# Optimum number of skipper samples with dark charge

**Student:** A skipper amplifier measures the same charge packet $N$ times without destroying it, and averaging lowers the noise. Why should I ever stop sampling?

**Lecturer:** Because the other packets are waiting, and they gain dark charge while they wait. Let me state the premises, so that you can attack them one by one.

1. One amplifier reads $M>1$ packets in sequence. Each packet is sampled $N$ times, and each sample takes a time $t_s$.
2. Sample $i$ returns the charge of the packet plus an error $e_i$. The errors have mean zero and variance $s_1^2$. They are uncorrelated with each other and with the dark charge.
3. No light reaches the array during readout. Every waiting packet gains dark electrons independently at the same constant rate $D$, wherever in the array it sits. It loses none.
4. A packet gains no dark charge during its own sampling.
5. $D$ and the timing are known, so the expected dark charge of each packet is subtracted.
6. The quantity to be minimised is the variance of the charge estimate, averaged over the packets.

Charge is counted in electrons. Thus $s_1$ is a number of electrons, and variances are in electrons squared.

## The waiting time

**Student:** How long does a packet wait?

**Lecturer:** Number the packets $k=1,\dots,M$ in the order in which they are read. Before packet $k$ is sampled, $k-1$ others have been sampled, which takes $(k-1)Nt_s$. Moving the charge takes a further time $c_k$, which doesn't depend on $N$. The total wait is

$$T_k=c_k+(k-1)Nt_s .$$

The average over the packets uses $\sum_{k=1}^{M}(k-1)=M(M-1)/2$:

$$\frac1M\sum_{k=1}^{M}T_k=\bar c+N\tau,\qquad \tau=\frac{(M-1)t_s}{2},$$

where $\bar c$ is the average of the $c_k$. So $\tau$ is the mean waiting time added by each sample per packet.

**Student:** Then $\tau$ isn't the duration of a sample?

**Lecturer:** No. It is $(M-1)/2$ times that duration. One more sample per packet delays packet $k$ by $k-1$ sample times, and $\tau$ is the average of those delays.

## The variance of one packet

**Student:** Where does the dark charge enter the estimate?

**Lecturer:** Let $q_k$ be the charge at the end of the exposure, which we want to know, and let $G_k$ be the number of dark electrons gained during the wait. The average of the samples, less the expected dark charge, is

$$\hat q_k=q_k+G_k+\frac1N\sum_{i=1}^{N}e_i-DT_k .$$

Independent arrivals at constant rate $D$ during a time $T_k$ form a Poisson process. Its count has mean $DT_k$ and variance $DT_k$. The mean cancels against the last term, so the expected value of $\hat q_k$ is $q_k$.

The errors $e_i$ are uncorrelated, so the variance of their average is

$$\frac1{N^2}\sum_{i=1}^{N}s_1^2=\frac{s_1^2}{N}.$$

They are also uncorrelated with $G_k$, so the two variances add:

$$\operatorname{var}\hat q_k=\frac{s_1^2}{N}+DT_k .$$

**Student:** You subtract the dark charge, and yet it still adds noise?

**Lecturer:** We subtract its expected value, which is a fixed number. Subtracting a fixed number leaves a variance unchanged, so the fluctuation of $G_k$ about its mean remains.

**Student:** And if I skip the subtraction?

**Lecturer:** Then packet $k$ has a mean error $DT_k$, and its mean-square error gains the extra term $D^2T_k^2$. That term contains $N^2$, so you would be minimising a different function. Premise 5 removes it.

Now average the variance over the packets:

$$\frac1M\sum_{k=1}^{M}\operatorname{var}\hat q_k=D\bar c+V(N),\qquad V(N)=\frac{s_1^2}{N}+ND\tau .$$

The term $D\bar c$ is independent of $N$ and can't move the minimum. What we must minimise is $V(N)$.

## The minimum

**Student:** I would differentiate and set the result to zero. Does that prove I have found the lowest point?

**Lecturer:** It needs a further argument, so let us complete a square instead. Treat $N$ as a positive real number for the moment, with $s_1>0$ and $D\tau>0$. Expanding the square confirms that

$$V(N)=\left(\frac{s_1}{\sqrt N}-\sqrt{ND\tau}\right)^2+2s_1\sqrt{D\tau},$$

because the cross term of the square is $-2s_1\sqrt{D\tau}$. The square can't be negative, so $V(N)\ge 2s_1\sqrt{D\tau}$ for every $N>0$. Equality requires $s_1/\sqrt N=\sqrt{ND\tau}$, which has a single solution:

$$N_*=\frac{s_1}{\sqrt{D\tau}},\qquad V(N_*)=2s_1\sqrt{D\tau}.$$

At this point the amplifier term and the dark term are equal, and each is $s_1\sqrt{D\tau}$.

**Student:** I can't take a fractional number of samples.

**Lecturer:** Then compare neighbouring integers. One more sample changes the variance by

$$V(N+1)-V(N)=D\tau-\frac{s_1^2}{N(N+1)} .$$

The subtracted fraction shrinks as $N$ grows, so the difference rises with $N$. Keep adding samples while it is negative, and stop at the first $N$ for which it is zero or positive. That is the smallest positive integer with

$$N(N+1)\ge\frac{s_1^2}{D\tau}=N_*^2 .$$

Adding $\tfrac14$ to both sides turns the left side into $(N+\tfrac12)^2$. Taking the root gives

$$N_{\rm int}=\left\lceil\sqrt{N_*^2+\tfrac14}-\tfrac12\right\rceil ,$$

where the brackets mean rounding up to an integer. If $N_*^2\le 2$, the rule returns $N_{\rm int}=1$, and a second sample brings no gain.

**Student:** What does it cost me to miss the optimum by a factor?

**Lecturer:** Put $N=rN_*$. The amplifier term becomes $s_1\sqrt{D\tau}/r$ and the dark term becomes $r\,s_1\sqrt{D\tau}$. Therefore

$$\frac{V(rN_*)}{V(N_*)}=\frac12\left(r+\frac1r\right).$$

Replacing $r$ by $1/r$ leaves this unchanged. Half the optimum number and twice the optimum number both give $5/4$ of the minimum.

## Testing the premises

**Student:** Premise 4 looks convenient. Suppose the packet does gain dark charge while it is being sampled.

**Lecturer:** Let it gain charge at the same rate $D$ during its own sampling time $Nt_s$. An electron arriving at time $u$ in this interval is seen by the later samples but not by the earlier ones. It enters the average with a weight $w(u)$ between 0 and 1. By Campbell's theorem for a Poisson process, the extra variance is

$$D\int_0^{Nt_s}w(u)^2\,du\le NDt_s .$$

Divide this bound by the waiting term $ND\tau$. The ratio is $t_s/\tau=2/(M-1)$, which tends to zero as $M$ grows.

**Student:** And if all samples of a packet share a common error?

**Lecturer:** Give that error mean zero and variance $s_c^2$, and let it be uncorrelated with everything else. Averaging leaves it intact, because it is the same in each sample. It adds $s_c^2$ to the variance for every $N$. The total rises, and $N_*$ stays where it was.

**Student:** I care about the packet that waits longest, not about an average.

**Lecturer:** Then you replace premise 6. Packet $M$ is delayed by $(M-1)t_s=2\tau$ per sample. Its variance that depends on $N$ is $s_1^2/N+2ND\tau$, and the same completed square puts the minimum at $N_*/\sqrt2$. The last packet calls for fewer samples than the average does.

## The same array read through four amplifiers

**Student:** Now give the array four amplifiers. Do I get four times the samples?

**Lecturer:** You can take them, but let us see whether you should. The array holds $P$ packets, with $P>4$ divisible by four. Each amplifier reads its own quarter, all four work at the same time, and $s_1$, $t_s$ and $D$ are unchanged. Each packet still meets a single amplifier, so its amplifier term is still $s_1^2/N$. What changes is the queue. With one amplifier $M=P$, and with four $M=P/4$:

$$\tau_1=\frac{(P-1)t_s}{2},\qquad \tau_4=\frac{(P/4-1)t_s}{2},\qquad \frac{\tau_4}{\tau_1}=\frac{P-4}{4(P-1)} .$$

The ratio tends to $1/4$ as $P$ grows. Since $N_*$ varies as $1/\sqrt\tau$ and the minimum of $V$ as $\sqrt\tau$,

$$\frac{N_{*4}}{N_{*1}}=2\sqrt{\frac{P-1}{P-4}},\qquad \frac{V_4(N_{*4})}{V_1(N_{*1})}=\frac12\sqrt{\frac{P-4}{P-1}} .$$

For large $P$ these tend to 2 and $1/2$. The optimum number of samples doubles, and the minimum variance halves.

**Student:** But with a quarter of the queue, four times the samples fit into the same sampling time. Why leave half of that time unused?

**Lecturer:** Because the dark charge depends on the time. In the limit of large $P$, your choice $N=4N_{*1}$ is $2N_{*4}$, so $r=2$ and the variance is $5/4$ of the new minimum. Keeping the old number, $N=N_{*1}$, means $r=1/2$ and costs the same factor. The best choice lies between them at $2N_{*1}$.

**Student:** So what happens to the sampling time at the optimum?

**Lecturer:** Sampling the whole array takes $MNt_s$. The quarter-length queue and the doubled number of samples give half the original time in the same limit. The four amplifiers' benefit is split: part goes into more samples, and part into a shorter wait.

## A numerical illustration

**Student:** Let me see numbers.

**Lecturer:** Take a model silicon array of 1000 rows and 1000 columns, with one packet per pixel. I assume a single-sample noise $s_1$ of 3 electrons, a sample time $t_s$ of 20 µs, and a dark rate $D$ of 10⁻⁶ electrons per pixel per second. The results below belong to this model.

For one amplifier, $\tau_1$ is 10.0 s and the expected dark charge per sample, $D\tau_1$, is 1.00 × 10⁻⁵ electrons. For four amplifiers, $\tau_4$ is 2.50 s and $D\tau_4$ is 2.50 × 10⁻⁶ electrons. Insert these values into $N_*$, apply the integer rule, and evaluate $V$ at the integer:

| Quantity | One amplifier | Four amplifiers |
|---|---:|---:|
| Packets per amplifier, $M$ | 1.00 × 10⁶ | 2.50 × 10⁵ |
| Continuous optimum, $N_*$ | 948.68 | 1897.4 |
| Best integer, $N_{\rm int}$ | 949.0 | 1897 |
| Amplifier term, electrons squared | 0.00948 | 0.00474 |
| Dark term, electrons squared | 0.00949 | 0.00474 |
| Sum $V$, electrons squared | 0.0190 | 0.00949 |
| $\sqrt V$, electrons | 0.138 | 0.0974 |
| Sampling time $MN_{\rm int}t_s$, s | 18980 | 9485 |

**Student:** And my two alternatives for the four amplifiers?

**Lecturer:** If you keep the old number of samples, 949.0, the sum $V$ is 0.0119 electrons squared. If you keep the old sampling time, each packet gets 3796 samples and the sum is 0.0119 electrons squared. Both exceed the value of 0.00949 electrons squared at the best integer.

Four amplifiers give a lower $V(N)$ than one at every number of samples plotted, and their minimum lies at a larger $N$. Both curves are for the array of 1000 by 1000 pixels, with $s_1$ fixed at 3 electrons, $t_s$ at 20 µs and $D$ at 10⁻⁶ electrons per pixel per second. Your two alternatives lie on either side of the four-amplifier minimum, at almost the same height.

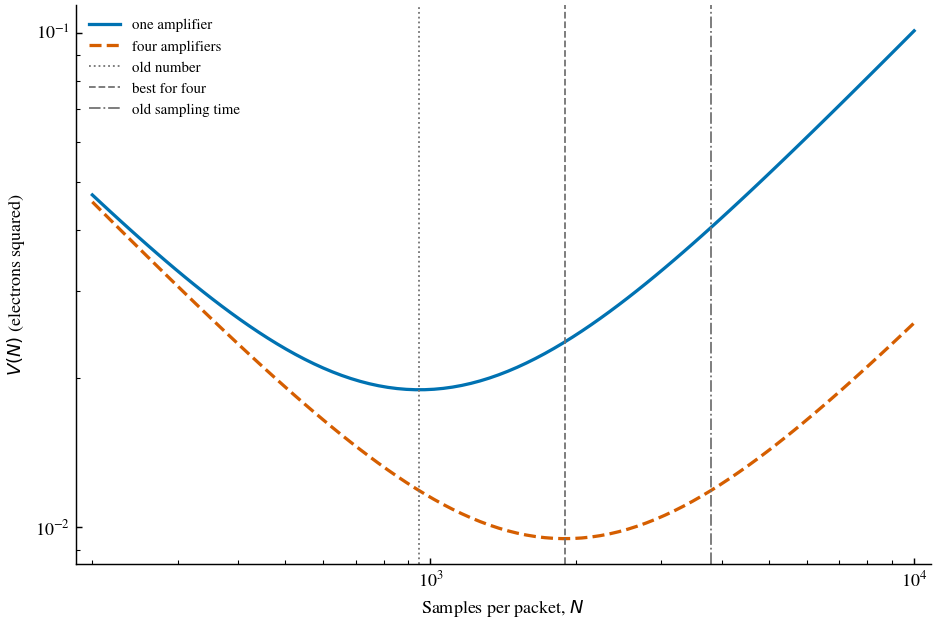

**Student:** What about charge gained during a packet's own sampling?

**Lecturer:** With four amplifiers, the bound $2/(M-1)$ is 8.00 × 10⁻⁶. At the best integer, that extra variance is therefore at most this fraction of the dark term in the table.

**Student:** Then I stop sampling when the next sample would add at least as much dark variance, averaged over the array, as it removes amplifier variance.

**Lecturer:** Yes. In this model that happens at 949.0 samples with one amplifier and at 1897 with four. The change cuts $\sqrt V$ from 0.138 to 0.0974 electrons.